# Coffin–Manson life of a thermally cycled film near shakedown

## Statement

A thin metal film on a thick die is cycled between a cold end and a hot end that differ by $\Delta T$. Its linear expansion exceeds that of the die by $\Delta\alpha>0$, its biaxial modulus is $M$ and its yield stress is $Y$. The steady cycle contains plastic flow if and only if $\Delta T$ exceeds the shakedown swing

$$\Delta T_s=\frac{2Y}{M\,\Delta\alpha}.$$

Above this swing the amplitude of the equivalent plastic strain and the number of cycles to failure are

$$\varepsilon_a=\Delta\alpha\,\Delta T-\frac{2Y}{M},\qquad N=\frac12\left[\frac{\Delta\alpha\,\Delta T-2Y/M}{\varepsilon_f}\right]^{1/c},\qquad c<0 .$$

The predicted low-cycle life diverges as $\Delta T$ falls to $\Delta T_s$.

**Premises and conventions**

- The die imposes its own free thermal expansion on the film in both in-plane directions. The film stress is equibiaxial and uniform through the thickness, and the top face carries no traction.
- Tension and elongation are positive. The quantities $\Delta\alpha$, $M$, $Y$, $\varepsilon_f$ and $c$ depend neither on temperature nor on the number of cycles.
- The film is elastic–perfectly plastic and rate-independent, with von Mises yielding at the uniaxial yield stress $Y$. Plastic flow preserves volume and is equal in the two in-plane directions.
- The Coffin–Manson law reads $\varepsilon_a=\varepsilon_f(2N)^c$. Here $N$ counts full cycles, $2N$ counts reversals, and $\varepsilon_a$ is half the range of the equivalent plastic strain in the steady cycle.

The six problems below prove the statement and apply it to a copper film on a power die.

## Problem 1. The biaxial modulus of a (111) film

A film of a cubic metal has a $\langle111\rangle$ axis of every grain along the film normal. Show that an equibiaxial elastic strain $e$ in the plane causes the equibiaxial stress $\sigma=Me$ with

$$M=\frac{6C_{44}K}{K+4C_{44}},\qquad K=C_{11}+2C_{12}.$$

**Solution.** Let $n=(1,1,1)/\sqrt3$ be the normal and $e_n$ the elastic strain along it. With $d=e_n-e$ the strain tensor is $e\,I+d\,nn^{T}$. In the cube axes each diagonal component is $e+d/3$ and each off-diagonal tensor component is $d/3$. Hooke's law for a cubic crystal then gives

$$\sigma_{11}=\sigma_{22}=\sigma_{33}=K\left(e+\frac d3\right),\qquad \sigma_{12}=\sigma_{23}=\sigma_{31}=\frac{2C_{44}d}{3}.$$

A tensor with equal diagonal and equal off-diagonal components has $n$ as an eigenvector, so the film faces carry no shear traction. The normal traction is the eigenvalue $\sigma_{11}+2\sigma_{12}$, which must vanish:

$$K\left(e+\frac d3\right)+\frac{4C_{44}d}{3}=0\quad\Rightarrow\quad d=-\frac{3Ke}{K+4C_{44}}.$$

Every direction in the plane belongs to the other eigenvalue, $\sigma_{11}-\sigma_{12}$. With the vanishing normal traction inserted,

$$\sigma=-\frac{4C_{44}d}{3}-\frac{2C_{44}d}{3}=-2C_{44}d=\frac{6C_{44}K}{K+4C_{44}}\,e .$$

The result does not depend on the rotation of a grain about the normal, so all grains carry the same stress at the same in-plane strain. $\blacksquare$

For copper the compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $M=$ 261 GPa.

## Problem 2. Shakedown or steady plastic flow

Write $D=\Delta\alpha\,\Delta T$ for the range of the mismatch strain and $y=Y/M$ for the elastic strain at yield. Show that

- for $D\le 2y$ plastic flow ends after the first heating at the latest;
- for $D>2y$ every half cycle after the first heating contains in-plane plastic flow of magnitude $\Delta\varepsilon_p=D-2y$.

**Solution.** The in-plane strain of the film, counted from its own free thermal expansion, is the sum of an elastic part $x$ and a plastic part $\varepsilon_p$:

$$x+\varepsilon_p=-\Delta\alpha\,(T-T_0),\qquad \sigma=Mx,$$

where $T_0$ is a reference temperature. The von Mises stress of the state $(\sigma,\sigma,0)$ is $|\sigma|$, so yielding restricts $x$ to $-y\le x\le y$.

On heating, $x$ falls by $\Delta\alpha\,dT$ for each step $dT$ until it reaches $-y$. There it stays, and the plastic strain takes up the rest of the mismatch. On cooling, the same happens with reversed signs. If $x_c$ is the elastic strain at the cold end, the next values at the hot end and at the cold end are

$$x_h=\max(x_c-D,\,-y),\qquad x_c'=\min(x_h+D,\,y).$$

*Case $D\le2y$.* If $x_c-D\ge-y$, the heating is elastic, the cooling returns $x$ to $x_c$, and no cycle contains flow. If $x_c-D<-y$, the first heating ends at $x_h=-y$ after some flow. The cooling then leads to $D-y\le y$ without flow. The next heating leads back to $-y$, again without flow. The film has shaken down.

*Case $D>2y$.* Since $x_c\le y$, the difference $x_c-D$ lies below $-y$, whatever the initial stress. Hence $x_h=-y$. Since $-y+D>y$, the cooling ends at $x_c'=y$. From then on $x$ runs between $y$ and $-y$. Each half cycle changes the mismatch strain by $D$ and the elastic strain by $2y$ in magnitude, so the plastic strain changes by

$$\Delta\varepsilon_p=D-2y=\Delta\alpha\,\Delta T-\frac{2Y}{M}.\qquad\blacksquare$$

The border $D=2y$ is the swing $\Delta T_s=2Y/(M\Delta\alpha)$. The initial film stress affects neither this swing nor the steady plastic range.

## Problem 3. From in-plane flow to the equivalent amplitude

Show that the equivalent plastic strain amplitude of the steady cycle is $\varepsilon_a=\Delta\varepsilon_p$, and that the plastic work per volume and cycle is $w=4Y\varepsilon_a$.

**Solution.** Flow by $p$ in both in-plane directions preserves volume if the strain along the normal is $-2p$. The equivalent strain of this increment is

$$\varepsilon_{eq}=\sqrt{\tfrac23\left(p^2+p^2+4p^2\right)}=2|p| .$$

The plastic strains at the two ends of the cycle differ by $|p|=\Delta\varepsilon_p$, so the equivalent range is $2\Delta\varepsilon_p$. The amplitude is half the range:

$$\varepsilon_a=\tfrac12\left(2\Delta\varepsilon_p\right)=\Delta\alpha\,\Delta T-\frac{2Y}{M}.$$

The factor 2 of the equibiaxial state and the factor $\tfrac12$ of the amplitude cancel.

For the work, two in-plane directions carry the stress $-Y$ while the film flows by $-\Delta\varepsilon_p$ on heating, and the stress $+Y$ while it flows by $+\Delta\varepsilon_p$ on cooling. Each half cycle contributes $2Y\Delta\varepsilon_p$, hence $w=4Y\Delta\varepsilon_p=4Y\varepsilon_a$. The elastic energy returns to its initial value over a steady cycle, so $w$ also equals $2\oint\sigma\,d\varepsilon$ with $\varepsilon=x+\varepsilon_p$. This is twice the area of the closed stress–strain loop, one area for each in-plane direction. $\blacksquare$

## Problem 4. The life and its divergence

Derive the life for $\Delta T>\Delta T_s$. Show that it diverges at $\Delta T_s$, and that the low-cycle law gives no finite life at or below this swing.

**Solution.** Insert the amplitude of Problem 3 into the Coffin–Manson law:

$$\Delta\alpha\,\Delta T-\frac{2Y}{M}=\varepsilon_f(2N)^c .$$

Both sides are positive. Division by $\varepsilon_f$ and the power $1/c$ give

$$N=\frac12\left[\frac{\Delta\alpha\,\Delta T-2Y/M}{\varepsilon_f}\right]^{1/c}
=\frac12\left[\frac{\Delta\alpha\,(\Delta T-\Delta T_s)}{\varepsilon_f}\right]^{1/c}.$$

The bracket tends to zero from above as $\Delta T$ falls to $\Delta T_s$. Its exponent $1/c$ is negative, so $N\to\infty$.

For $\Delta T\le\Delta T_s$ the steady cycle has no plastic flow and $\varepsilon_a=0$. The right side $\varepsilon_f(2N)^c$ is positive for every finite $N$, so no finite $N$ solves the law. This is a statement about failure by cyclic plastic strain, the one cause of failure among the premises. $\blacksquare$

Two consequences follow from the power law.

1. Halving the distance $\Delta T-\Delta T_s$ multiplies the life by $2^{-1/c}$.
2. Using half the in-plane range, $\Delta\varepsilon_p/2$, in place of the equivalent amplitude multiplies the predicted life by the same factor $2^{-1/c}>1$. The equivalent measure of Problem 3 is therefore needed for a law stated in equivalent strain.

## Problem 5. Sensitivity and admissible swing

Show that the logarithmic sensitivities of the life to the swing and to the yield stress are

$$\frac{\partial\ln N}{\partial\ln\Delta T}=\frac1c\,\frac{\Delta T}{\Delta T-\Delta T_s},\qquad
\frac{\partial\ln N}{\partial\ln Y}=-\frac1c\,\frac{\Delta T_s}{\Delta T-\Delta T_s},$$

and that a required life $N_r$ is reached at the swing

$$\Delta T_r=\Delta T_s+\frac{\varepsilon_f}{\Delta\alpha}(2N_r)^c .$$

**Solution.** The logarithm of the life is

$$\ln N=-\ln2+\frac1c\left[\ln\left(\Delta\alpha\,\Delta T-\frac{2Y}{M}\right)-\ln\varepsilon_f\right].$$

Differentiation with respect to $\Delta T$ at fixed $Y$, followed by multiplication by $\Delta T$, gives

$$\frac1c\,\frac{\Delta\alpha\,\Delta T}{\Delta\alpha\,\Delta T-2Y/M}.$$

Differentiation with respect to $Y$ at fixed $\Delta T$, followed by multiplication by $Y$, gives

$$-\frac1c\,\frac{2Y/M}{\Delta\alpha\,\Delta T-2Y/M}.$$

Division of numerators and denominators by $\Delta\alpha$ yields the stated forms. Solving the equation $\Delta\alpha(\Delta T_r-\Delta T_s)=\varepsilon_f(2N_r)^c$ for $\Delta T_r$ gives the admissible swing. $\blacksquare$

Since $c<0$, a larger swing shortens the life and a higher yield stress lengthens it. Both sensitivities diverge at shakedown, while their sum stays at $1/c$. The life thus depends on the ratio $\Delta T/\Delta T_s$ ever more steeply as the threshold is approached. A longer required life lowers $\Delta T_r$ towards $\Delta T_s$, which it reaches in the limit $N_r\to\infty$.

## Problem 6. Copper metallisation on a SiC power die

A (111)-textured copper film covers a SiC power die whose temperature swings by 150 K in each cycle. Find the shakedown swing, the plastic amplitude, the plastic work and the life. Then compare smaller swings, and find the swing that permits 100000 cycles.

**Data.** The texture is assumed. The other inputs are held constant over the cycle.

| Quantity | Value | Status |
|---|---|---|
| $M$ of the film | 261 GPa | from Problem 1 |
| Linear expansion of Cu | 16.5 ppm/K | compiled value at 293 K, Kaye and Laby Online (NPL) |
| Linear expansion of the die | 4 ppm/K | assumed |
| Yield stress $Y$ | 100 MPa | assumed |
| Coefficient $\varepsilon_f$ | 0.3 | assumed |
| Exponent $c$ | −0.6 | assumed |

The lives and swings below are results of this model, since they rest on the assumed parameters.

**Solution.** The expansion difference is $\Delta\alpha=$ 12.5 ppm/K. The elastic strain range of the film is $2Y/M=$ 0.0765 %. Their quotient is the shakedown swing,

$\Delta T_s=$ 61.2 K.

The given swing lies above it. In the steady cycle the film leaves the cold end at the tensile yield stress. It unloads and reaches the compressive yield stress after 61.2 K of heating. Over the remaining 88.8 K it flows in compression, and the cooling repeats the sequence with reversed signs.

The mismatch range is $\Delta\alpha\,\Delta T=$ 0.188 %. Subtraction of the elastic range leaves the equivalent plastic amplitude

$\varepsilon_a=$ 0.111 %.

The plastic work is $w=4Y\varepsilon_a=$ 444 kJ/m³ per cycle. The life follows from Problem 4:

$N=$ 5650 cycles.

The same formulas for smaller swings give the following values.

| $\Delta T$ (K) | $\varepsilon_a$ (%) | $N$ (cycles) | $\partial\ln N/\partial\ln\Delta T$ |
|---|---|---|---|
| 150 | 0.111 | 5650 | −2.82 |
| 100 | 0.0485 | 2.25 × 10⁴ | −4.30 |
| 80 | 0.0235 | 7.51 × 10⁴ | −7.09 |
| 65 | 0.00475 | 1.08 × 10⁶ | −28.5 |

At a swing of 50 K the film shakes down. If it starts free of stress at the cold end, it flows during the first heating, and every later cycle is elastic. The low-cycle law then assigns it no finite life.

Neglecting the elastic range $2Y/M$ would give the copper film a finite life at every swing, whereas the full model gives one only above $\Delta T_s$. The plot shows the swing against the life in both cases, for $\Delta\alpha=$ 12.5 ppm/K, $\varepsilon_f=$ 0.3 and $c=$ −0.6, with $Y=$ 100 MPa in the full model. Towards long lives the full curve levels off at the shakedown swing, while the other falls towards zero.

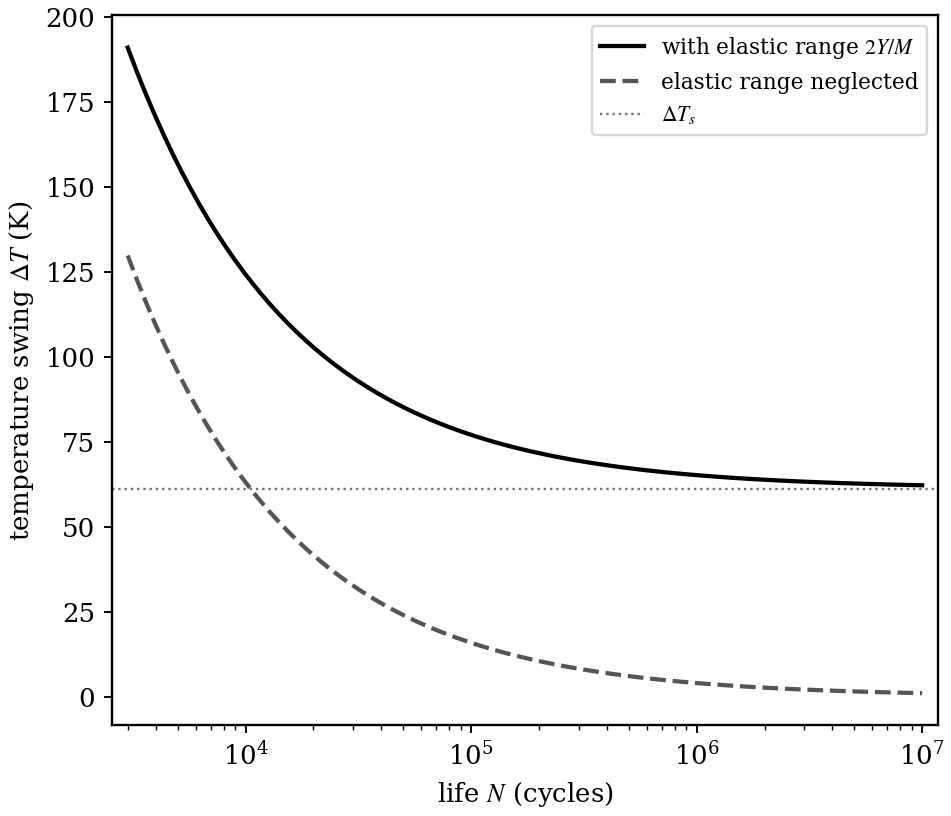

Each halving of the distance to $\Delta T_s$ multiplies the life by 3.17. The effect of the yield stress shows the same approach to the threshold. If $Y$ is multiplied by 1.01, the life grows by the factor 1.012 at a swing of 150 K and by the factor 1.340 at 65 K.

For a required life of 100000 cycles, Problem 5 gives the admissible swing

$\Delta T_r=$ 77.0 K.

Of this swing, 61.2 K is taken up elastically, and 15.8 K produces the plastic amplitude that exhausts the film after the required number of cycles. $\blacksquare$